# Spin flip-flop between two double dots joined by a floating gate

## The model

**Lecturer:** Take two GaAs double dots with cobalt micromagnets, one electron in each, and a floating gate between them. For double dot $i=1,2$ let $\tau_{iz}=+1$ mean "electron in the right dot" and $\tau_{iz}=-1$ "electron in the left dot". All $\tau$ and $\sigma$ below are Pauli matrices. At zero detuning the model is

$$H_i=t_i\,\tau_{ix}+\frac{E_{zi}}{2}\sigma_{iz}+\frac{b_i}{2}\sigma_{ix}\tau_{iz}.$$

The charge gap is $2t_i$. The label $\uparrow$ belongs to the spin state of higher energy, so $E_{zi}>0$. The micromagnet's transverse field gives the spin a term $+b_i\sigma_{ix}/2$ on the right and $-b_i\sigma_{ix}/2$ on the left. We require $2t_i>E_{zi}$.

**Student:** And the numbers?

**Lecturer:** They are assumed parameters of the model:

- tunnel couplings $t_1$ = 20.0 µeV and $t_2$ = 25.0 µeV;
- Zeeman energies $E_{z1}$ = 24.0 µeV and $E_{z2}$ = 24.2 µeV, unequal because the two micromagnets are given different longitudinal stray fields;
- gradient energy $b_1=b_2$ = 2.0 µeV;
- gate coupling $E_m$ = 8.0 µeV, the shift of one double dot's detuning when the electron of the other moves from left to right.

Every number below is therefore a result of this model. The system is closed: no noise and no relaxation enter.

## Wrong attempt: a full swap despite unequal splittings

*The conclusion of this attempt is wrong.*

**Student:** I start from the effective coupling of the two spins,

$$H_{\rm eff}=J\,\sigma_{1x}\sigma_{2x},\qquad J=\frac{E_m r_1r_2}{4},\qquad r_i=\frac{2t_ib_i}{4t_i^2-E_{zi}^2}.$$

With our parameters $r_1$ = 0.0781, $r_2$ = 0.0522 and $J$ = 8.16 neV.

I prepare $|\uparrow\downarrow\rangle$. The coupling takes it to $|\downarrow\uparrow\rangle$ with matrix element $J$. Both states have one spin up and one spin down, so their Zeeman energy is the same and I drop it. What remains is

$$h_{\rm wrong}=\begin{pmatrix}0&J\\J&0\end{pmatrix},\qquad P_{\rm wrong}(\tau)=\sin^2\frac{J\tau}{\hbar}.$$

At $\tau_\pi=\pi\hbar/(2J)$ = 127 ns the swap probability is 1. My answer is a complete flip-flop.

## The symptom

**Lecturer:** Test that answer with energy conservation. Let $\omega_i$ be the spin splitting of double dot $i$, and let $\delta=\omega_2-\omega_1$. What is the mean energy before and after your swap?

**Student:** Before it, the spin terms give $(\omega_1-\omega_2)/2=-\delta/2$. After it, they give $+\delta/2$. But the coupling term also holds energy. It can pay the difference.

**Lecturer:** Evaluate it in your final state. The operator $\sigma_{1x}\sigma_{2x}$ flips both spins, so its expectation value in $|\downarrow\uparrow\rangle$ is zero. It is zero in $|\uparrow\downarrow\rangle$ too. The coupling term holds no energy at the start and none at the end, yet the spin terms have gained $\delta$. The Hamiltonian does not depend on time, so its mean value must be constant. For $\delta\neq0$ a complete swap contradicts that.

**Student:** Then perhaps the swap is nearly complete, with a little energy left in the coupling.

**Lecturer:** The same argument sets the limit. Write the state as $a|\uparrow\downarrow\rangle+c|\downarrow\uparrow\rangle$ with $|c|^2=p$. Its mean energy is

$$\langle H\rangle=-\frac{\delta}{2}+p\,\delta+2J\,\mathrm{Re}(a^*c).$$

The initial value is $-\delta/2$, so $p\,\delta=-2J\,\mathrm{Re}(a^*c)$. Since $|a^*c|=\sqrt{p(1-p)}$,

$$p\,|\delta|\le 2|J|\sqrt{p(1-p)}\quad\Longrightarrow\quad p\le\frac{4J^2}{\delta^2+4J^2}.$$

This holds at every time. Waiting longer does not lift it.

## The faulty line

**Student:** Which of my lines is false? The operator $\sigma_{1z}+\sigma_{2z}$ does vanish on both states.

**Lecturer:** It does. The false line is: "their Zeeman energy is the same and I drop it." Split the spin terms into a common part and a difference, with $\bar\omega=(\omega_1+\omega_2)/2$:

$$\frac{\omega_1}{2}\sigma_{1z}+\frac{\omega_2}{2}\sigma_{2z}=\frac{\bar\omega}{2}(\sigma_{1z}+\sigma_{2z})+\frac{\delta}{4}(\sigma_{2z}-\sigma_{1z}).$$

The first part vanishes on your two states. The second equals $-\delta/2$ on $|\uparrow\downarrow\rangle$ and $+\delta/2$ on $|\downarrow\uparrow\rangle$. Counting up-spins fixes the energy if $\omega_1=\omega_2$, and you used that condition without stating it.

## The mended derivation

**Student:** Then derive the whole thing. I also want to see where $J$ comes from, since I quoted it.

**Lecturer:** Four steps.

**Step 1: the gate coupling.** Let $n_i=(1+\tau_{iz})/2$ count the electron in the right dot. The part of the electrostatic energy that depends on both positions is $E_mn_1n_2$: if $n_1$ goes from 0 to 1, the right-minus-left energy of double dot 2 changes by $E_m$. Expanding,

$$E_mn_1n_2=\frac{E_m}{4}\left(1+\tau_{1z}+\tau_{2z}+\tau_{1z}\tau_{2z}\right).$$

The constant shifts all energies equally. The two linear terms are detunings, and the gate voltages are set so that each total detuning is zero. There remains

$$H_{12}=\frac{E_m}{4}\tau_{1z}\tau_{2z}.$$

**Step 2: mixing of spin and charge.** Drop the index $i$. Let $|-\rangle$ and $|+\rangle$ be the eigenstates of $\tau_x$, with energies $-t$ and $+t$, and with phases chosen so that $\tau_z|-\rangle=|+\rangle$. The gradient term flips charge state and spin together. It joins $|-,\uparrow\rangle$ to $|+,\downarrow\rangle$, which lies higher by $2t-E_z$, and $|-,\downarrow\rangle$ to $|+,\uparrow\rangle$, which lies higher by $2t+E_z$. Each matrix element is $b/2$. For $|b|\ll 2t-E_z$, first-order perturbation theory gives

$$|\tilde\uparrow\rangle=|-,\uparrow\rangle-\frac{b}{2(2t-E_z)}|+,\downarrow\rangle,$$

$$|\tilde\downarrow\rangle=|-,\downarrow\rangle-\frac{b}{2(2t+E_z)}|+,\uparrow\rangle.$$

**Student:** So the qubit carries a bit of charge motion. How much?

**Lecturer:** Take $\tau_z$ between these states. Each admixture contributes once:

$$\langle\tilde\uparrow|\tau_z|\tilde\downarrow\rangle=-\frac b2\left(\frac1{2t+E_z}+\frac1{2t-E_z}\right)=-\frac{2tb}{4t^2-E_z^2}=-r.$$

The diagonal elements vanish, because $\tau_z$ leaves the spin alone while each admixture has the opposite spin. In the two lowest states, therefore, $\tau_z\to-r\,\sigma_x$, where $\sigma_x$ now acts on the dressed spins $\tilde\uparrow,\tilde\downarrow$.

**Step 3: projection.** Let $E_m/4$ be small compared with the energies $2t_i-E_{zi}$ that separate the spin states from the excited charge states. To first order in $E_m$ we may then replace $H_{12}$ by its matrix in the four dressed spin states:

$$H_{\rm eff}=\frac{E_m}{4}(-r_1\sigma_{1x})(-r_2\sigma_{2x})=\frac{E_m}{4}r_1r_2\,\sigma_{1x}\sigma_{2x}.$$

The two minus signs cancel, and the matrix element between $|\tilde\uparrow\tilde\downarrow\rangle$ and $|\tilde\downarrow\tilde\uparrow\rangle$ is $J=E_mr_1r_2/4$. Your coupling was right.

**Step 4: the spin terms stay.** The splittings that belong here are those of the dressed spins. Step 2 showed that the gradient joins the four states of one double dot in two separate pairs. A pair with separation $\Delta$ and coupling $b/2$ has energies $\pm\frac12\sqrt{\Delta^2+b^2}$. The lower level of each pair is a dressed spin state, so

$$\omega=\frac12\left[\sqrt{(2t+E_z)^2+b^2}-\sqrt{(2t-E_z)^2+b^2}\right]=E_z-\frac{b^2E_z}{2(4t^2-E_z^2)}+O(b^4).$$

In the basis $|\tilde\uparrow\tilde\downarrow\rangle,|\tilde\downarrow\tilde\uparrow\rangle$ the Hamiltonian is

$$h=\begin{pmatrix}-\delta/2&J\\J&\delta/2\end{pmatrix},\qquad \delta=\omega_2-\omega_1.$$

**Student:** You left out $|\tilde\uparrow\tilde\uparrow\rangle$ and $|\tilde\downarrow\tilde\downarrow\rangle$. The operator $\sigma_{1x}\sigma_{2x}$ acts on them too.

**Lecturer:** It turns those two into each other. Flipping both spins leaves the product $\sigma_{1z}\sigma_{2z}$ unchanged, so a state that starts as $|\tilde\uparrow\tilde\downarrow\rangle$ stays in our pair under the effective Hamiltonian.

Now let $\Omega=\sqrt{\delta^2+4J^2}$. Squaring the matrix gives $h^2=(\Omega/2)^2\,\mathbb 1$, hence

$$e^{-ih\tau/\hbar}=\cos\frac{\Omega\tau}{2\hbar}\,\mathbb 1-\frac{2i}{\Omega}\,h\,\sin\frac{\Omega\tau}{2\hbar}.$$

The off-diagonal element yields the swap probability:

$$\boxed{P(\tau)=\frac{4J^2}{\delta^2+4J^2}\,\sin^2\frac{\sqrt{\delta^2+4J^2}\;\tau}{2\hbar}}$$

Its maximum equals the bound from energy conservation. For $\delta=0$ it becomes $\sin^2(J\tau/\hbar)$, which is your formula with its missing condition.

## The size of the error

**Student:** Our Zeeman energies differ by less than one percent. Can that matter?

**Lecturer:** The difference $\delta$ has to be compared with $2J$, not with the Zeeman energy. Here $\delta$ = 221 neV, while $2J$ = 16.3 neV.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Swap probability at $\tau_\pi$ | 1 | 0.00187 |
| Largest swap probability at any time | 1 | 0.00541 |

The attempt overstates the best attainable swap probability by a factor of 185.

**Student:** Then I raise $E_m$ until the coupling wins.

**Lecturer:** Even a maximum of one half needs $2J=|\delta|$, that is

$$E_m=\frac{2|\delta|}{r_1r_2}.$$

With the other parameters fixed this is 109 µeV. A quarter of it is 27.1 µeV, which exceeds $2t_1-E_{z1}$ = 16.0 µeV. Step 3 required the opposite, so the formula for $J$ has lost its premise there.

**Student:** Fine. I correct the longitudinal field at the second double dot until $E_{z2}=E_{z1}$. Now the splittings agree and I have my full swap.

**Lecturer:** You have matched the bare Zeeman energies. The matrix $h$ contains the dressed splittings, and your tunnel couplings differ. By the expansion in Step 4, the gradient lowers $\omega_1$ more than $\omega_2$, because $4t_1^2-E_z^2$ is the smaller denominator. With equal bare energies there remains $\delta$ = 21.7 neV against $2J$ = 16.2 neV. The difference still exceeds $2J$, and the largest swap probability is 0.358.

**Student:** So I made the same slip twice.

**Lecturer:** Yes, with a different $\delta$. The condition to impose is $\omega_1=\omega_2$. Solving it for $E_{z2}$ with the other parameters fixed places $E_{z2}$ below $E_{z1}$ by 21.8 neV. At that setting $J$ = 8.12 neV, and the swap is complete in the effective model after $\pi\hbar/(2J)$ = 127 ns.

The largest swap probability is plotted here against $E_{z2}-E_{z1}$, with $E_{z1}$ = 24.0 µeV, $t_1$ = 20.0 µeV, $t_2$ = 25.0 µeV, $b_1=b_2$ = 2.0 µeV and $E_m$ = 8.0 µeV held fixed. It peaks at 1 where the dressed splittings agree, and at equal bare Zeeman energies it has already dropped to 0.358.

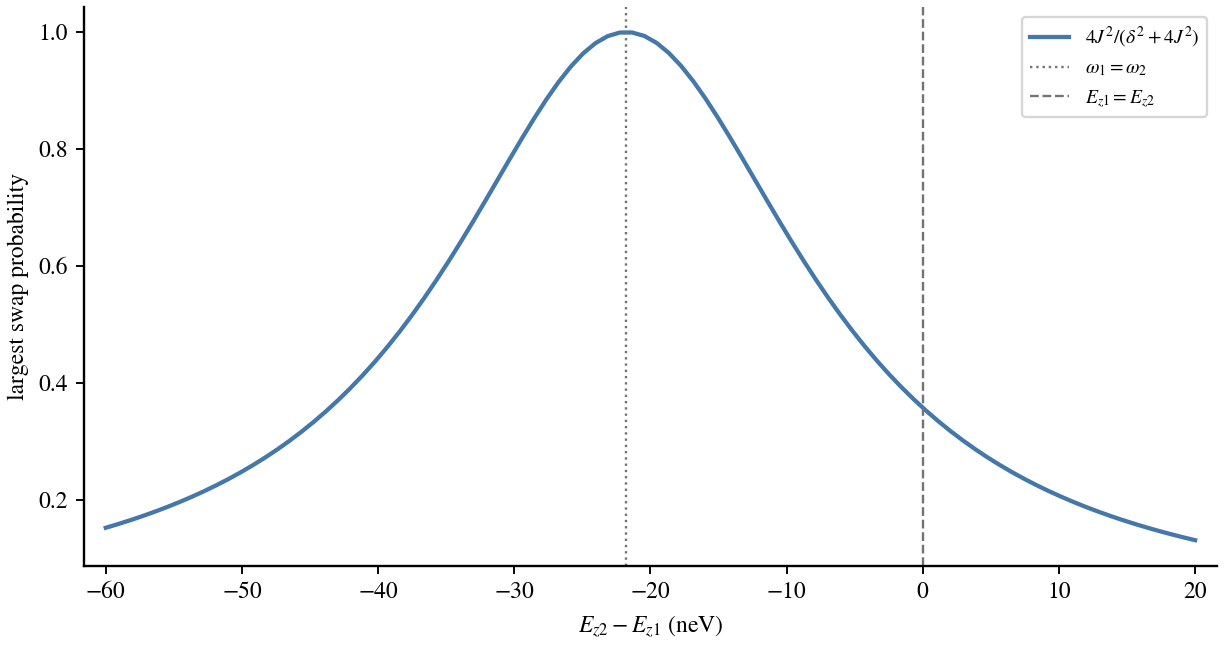

**Student:** How do I know that the projection has not hidden another factor of two?

**Lecturer:** Keep both charges and both spins, which makes 16 states, and diagonalise $H_1+H_2+H_{12}$ at the retuned setting. At resonance the effective model predicts that the states $(|\tilde\uparrow\tilde\downarrow\rangle\pm|\tilde\downarrow\tilde\uparrow\rangle)/\sqrt2$ are split by $2J$ = 16.2 neV. The 16-state calculation gives 16.2 neV. The two agree within ten percent, so a stray factor of two is ruled out.

**Student:** Then my corrected statement is this. The gate supplies the matrix element $J=E_mr_1r_2/4$, and the swap reaches probability 1 if $\omega_1=\omega_2$. If the dressed splittings differ by $\delta$, its maximum is $4J^2/(\delta^2+4J^2)$.

**Lecturer:** And that maximum falls below one half as soon as $|\delta|>2|J|$.